Appendix. Two-node model of nickel and proton transport through a cation membrane

A.1 Model and conventions

A cation-exchange membrane separates two nickel sulfate solutions of the same composition, an anolyte on the left and a catholyte on the right. The free concentrations in both solutions are c_M for Ni²⁺ and c_H for H⁺. The membrane carries fixed negative charge of concentration X, counted in moles of elementary charge. Inside it the proton concentration is h and the nickel concentration is m. All membrane concentrations refer to the total membrane volume.

The model has two nodes, one just inside each face of the membrane, joined by one link of length L. Its premises are:

(i) All anions are excluded from the membrane.
(ii) Each node is in equilibrium with the solution next to it, also while current flows.
(iii) The solutes are ideal, and the standard chemical potential of each cation is the same in solution and membrane.
(iv) The cations move by diffusion and migration, their mobilities follow from the Nernst–Einstein relation, and there is no volume flow.

Positive current runs from left to right. F is the Faraday constant, R the gas constant and T the temperature.

A.2 Composition of a node

Let φ_D be the potential of the membrane minus that of the adjacent solution. Equality of the electrochemical potentials RT ln c + zFφ gives, with λ = exp(−Fφ_D/RT),

h = λ c_H,  m = λ² c_M.  (A1)

The square comes from the double charge of the nickel ion. Neutrality of the node requires

h + 2m = X.  (A2)

Eliminating λ from (A1) gives m = c_M h²/c_H², and (A2) becomes a quadratic equation for the proton content:

2c_M h²/c_H² + h − X = 0.  (A3)

For h ≥ 0 the left side increases with h. It is negative at h = 0 and positive at h = X, so there is one positive root, and it lies below X:

h = [c_H²/(4c_M)] [√(1 + 8X c_M/c_H²) − 1],  m = (X − h)/2.  (A4)

Multiplying numerator and denominator by the conjugate bracket gives the equivalent form

h = 2X/[1 + √(1 + 8X c_M/c_H²)].  (A5)

Both nodes touch the same solution, so both have this composition. Their Donnan potentials are equal, and the two potential steps met on crossing the membrane cancel. The potential difference between the two solutions at the membrane faces therefore equals the drop along the link.

A.3 Current through the link

Let the potential fall linearly by V from the left node to the right node, and define u = FV/RT. For a cation of charge number z and membrane diffusivity D, the flux at position x is

N = −D dc/dx + D z u c/L.  (A6)

In the steady state N does not depend on x. Multiplying (A6) by exp(−zux/L) turns its right side into −D d[c exp(−zux/L)]/dx. Integration from c = c₁ at x = 0 to c = c₂ at x = L gives

N = (D/L) zu [c₁ − c₂ exp(−zu)]/[1 − exp(−zu)].  (A7)

The two node concentrations are equal, c₁ = c₂ = c, and the bracketed factors cancel:

N = D z u c/L.  (A8)

This holds for every V > 0, without expansion in small u. The concentration along the link is then constant. The link is neutral at each point by (A2), so Poisson's equation gives the linear potential that was assumed.

Each ion contributes zFN to the current density. One factor z comes from the charge carried and the other from the electric force, so the total is

i = (Fu/L)(4D_M m + D_H h),  (A9)

where D_M and D_H are the membrane diffusivities of Ni²⁺ and H⁺. The fraction of the current carried by nickel is

t = 4D_M m/(4D_M m + D_H h).  (A10)

The voltage, the temperature and the link length have dropped out.

A.4 A case that can be checked by hand

Choose the acid concentration so that c_H² = X c_M. The square root in (A4) becomes √9 = 3, and

h = X/2,  m = X/4,  t = 2D_M/(2D_M + D_H).  (A11)

Half of the fixed charge is balanced by protons and half by nickel. Insertion confirms (A1): m/c_M = X/(4c_M), and (h/c_H)² = X²/(4X c_M) is the same quantity.

A.5 Numbers for an anolyte at pH 3

The proton concentration is set by c_H = c° × 10^(−pH), with c° = 1000 mol m⁻³. The nickel concentration is c_M = 100 mol m⁻³ and the temperature is 298 K. The membrane is a model membrane with an assumed fixed charge X = 2000 mol m⁻³, an assumed nickel diffusivity D_M = 7 × 10⁻¹⁰ m² s⁻¹, an assumed proton diffusivity D_H = 9 × 10⁻⁹ m² s⁻¹ and an assumed thickness L = 0.1 mm. The results below belong to this model.

Equation (A4) gives h = 3.16 mol m⁻³ and m = 998.4 mol m⁻³. The partition factor is λ = 3.16, and the Donnan potential is φ_D = −(RT/F) ln λ = −29.5 mV. From (A10), nickel carries 98.99 % of the current and protons carry 1.01 %. For a drop of 10 mV along the link, (A9) gives a current density of 1060 A m⁻².

With the nickel concentration and the membrane parameters unchanged, three acidities compare as follows:

pH 3: h = 3.16 mol m⁻³, m = 998 mol m⁻³, t = 0.990
pH 2: h = 31.4 mol m⁻³, m = 984 mol m⁻³, t = 0.907
pH 1: h = 292 mol m⁻³, m = 854 mol m⁻³, t = 0.476

At pH 1 nickel still balances more of the fixed charge than protons do, yet it carries less than half of the current. The proton's larger assumed diffusivity outweighs its smaller content.

The hand-checked case (A11) lies at pH 0.349, where t = 0.135.

A.6 Acidity at which the two currents are equal

Equal currents require 4D_M m = D_H h. With r = D_H/D_M this means 2m = rh/2, and (A2) gives

h = 2X/(2 + r),  m = rX/[2(2 + r)].  (A12)

Inserting both into c_H² = c_M h²/m yields

c_H² = 8X c_M/[r(r + 2)].  (A13)

For the model membrane this is c_H = 91.5 mol m⁻³, or pH 1.04. The fraction t decreases as c_H rises: by (A5) h then grows, and by (A2) m shrinks. Nickel therefore carries the larger part of the current above this pH, and protons carry the larger part below it.

At what acidity does nickel lose the larger part of the current, and does it then still balance most of the fixed charge? The plot shows the current fraction t and the charge fraction 2m/X against pH, with c_M = 100 mol m⁻³, X = 2000 mol m⁻³, D_M = 7 × 10⁻¹⁰ m² s⁻¹ and D_H = 9 × 10⁻⁹ m² s⁻¹ held fixed. As the pH falls, t drops below one half at pH 1.04, where nickel still balances most of the fixed charge; 2m/X reaches one half only at pH 0.349.

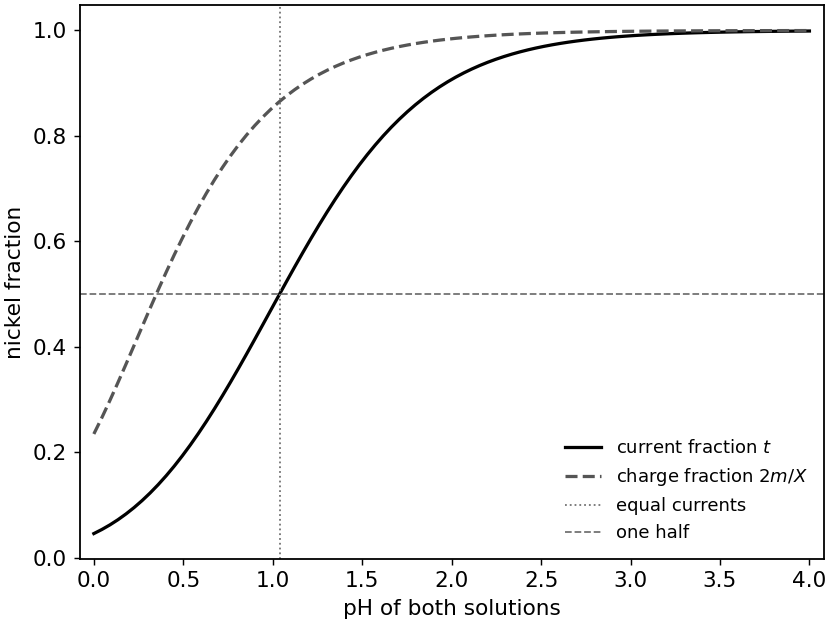

At low acidity, c_H² ≪ 8X c_M, equation (A5) reduces to h ≈ c_H √[X/(2c_M)], and m approaches X/2. The ratio of proton current to nickel current becomes

(1 − t)/t ≈ D_H c_H/[2D_M √(2X c_M)].  (A14)

In this limit one unit of pH changes the ratio by a factor of ten. At pH 3 the limiting formula gives 0.01016, and the full expression gives 0.01017.

A.7 What the membrane does to the current ratio

Equations (A1) give m/h = λ c_M/c_H. The membrane thus multiplies the nickel-to-proton concentration ratio of the solution by λ. If the ratio D_M/D_H were the same in both phases, it would multiply the ratio of the two cation currents by the same factor.

The factor exceeds one if h > c_H. The left side of (A3) at h = c_H is 2c_M + c_H − X, and the root lies above c_H when this value is negative. The condition is therefore

X > 2c_M + c_H.  (A15)

The membrane favours the divalent ion when its fixed charge exceeds the total cation charge concentration of the solution. The anolyte at pH 3 meets this condition.

A.8 Comparison with the general statement

The general statement concerns a membrane without internal gradients: its composition is (A4), and its nickel current fraction is (A10). The two-node model reproduces both expressions without approximation. It contains the two ingredients they need, a Donnan equilibrium at each face and a potential drop between two equal compositions.

Adding nodes changes nothing. Divide the link into n equal links, each with the drop u/n, and set g = exp(−zu/n). By (A7) the flux through the link from node k to node k + 1 is proportional to c_k − g c_(k+1). Equal fluxes into and out of node k require

c_(k−1) − (1 + g)c_k + g c_(k+1) = 0.  (A16)

The solutions are c_k = A + B g^(−k), with constants A and B. Equal concentrations at the two ends force B = 0, so every interior node has the composition of the faces. Each short link then carries the flux D z (u/n) c/(L/n), which is (A8) again.

The nickel ion enters the derivation through its charge, concentration and diffusivity. For a copper sulfate solution under the same premises, (A4) and (A10) hold with the values of Cu²⁺ in place of those of Ni²⁺.

A.9 Size of the anion-exclusion premise

Premise (i) can be tested within the model by admitting sulfate under the same ideal equilibrium. Take sulfate as fully dissociated and as the sole anion, so that its concentration in solution is c_S = c_M + c_H/2. Its concentration in the membrane is s = c_S/λ², and neutrality becomes

2c_M λ² + c_H λ = X + 2c_S/λ².  (A17)

At pH 3 the root is λ = 3.175, compared with 3.160 under full exclusion. The sulfate charge 2s amounts to 0.997 % of the fixed charge. The proton share of the cation current changes from 1.007 % to 1.002 %.

A.10 Consequence for the anolyte

Let a nickel anode dissolve to Ni²⁺ with the whole current I, and let no other reaction occur in the anolyte. The anode supplies I/(2F) moles of nickel per second, and the membrane removes tI/(2F). The anolyte therefore gains nickel at the rate (1 − t)I/(2F) and loses protons at the rate (1 − t)I/F. The charge gained equals the charge lost, so the solution stays neutral.

These are initial rates, since the derivation of t requires equal solutions on the two sides. At pH 3 they correspond to a gain of 1.88 × 10⁻⁴ mol of nickel and a loss of 3.76 × 10⁻⁴ mol of protons per 3600 C of charge.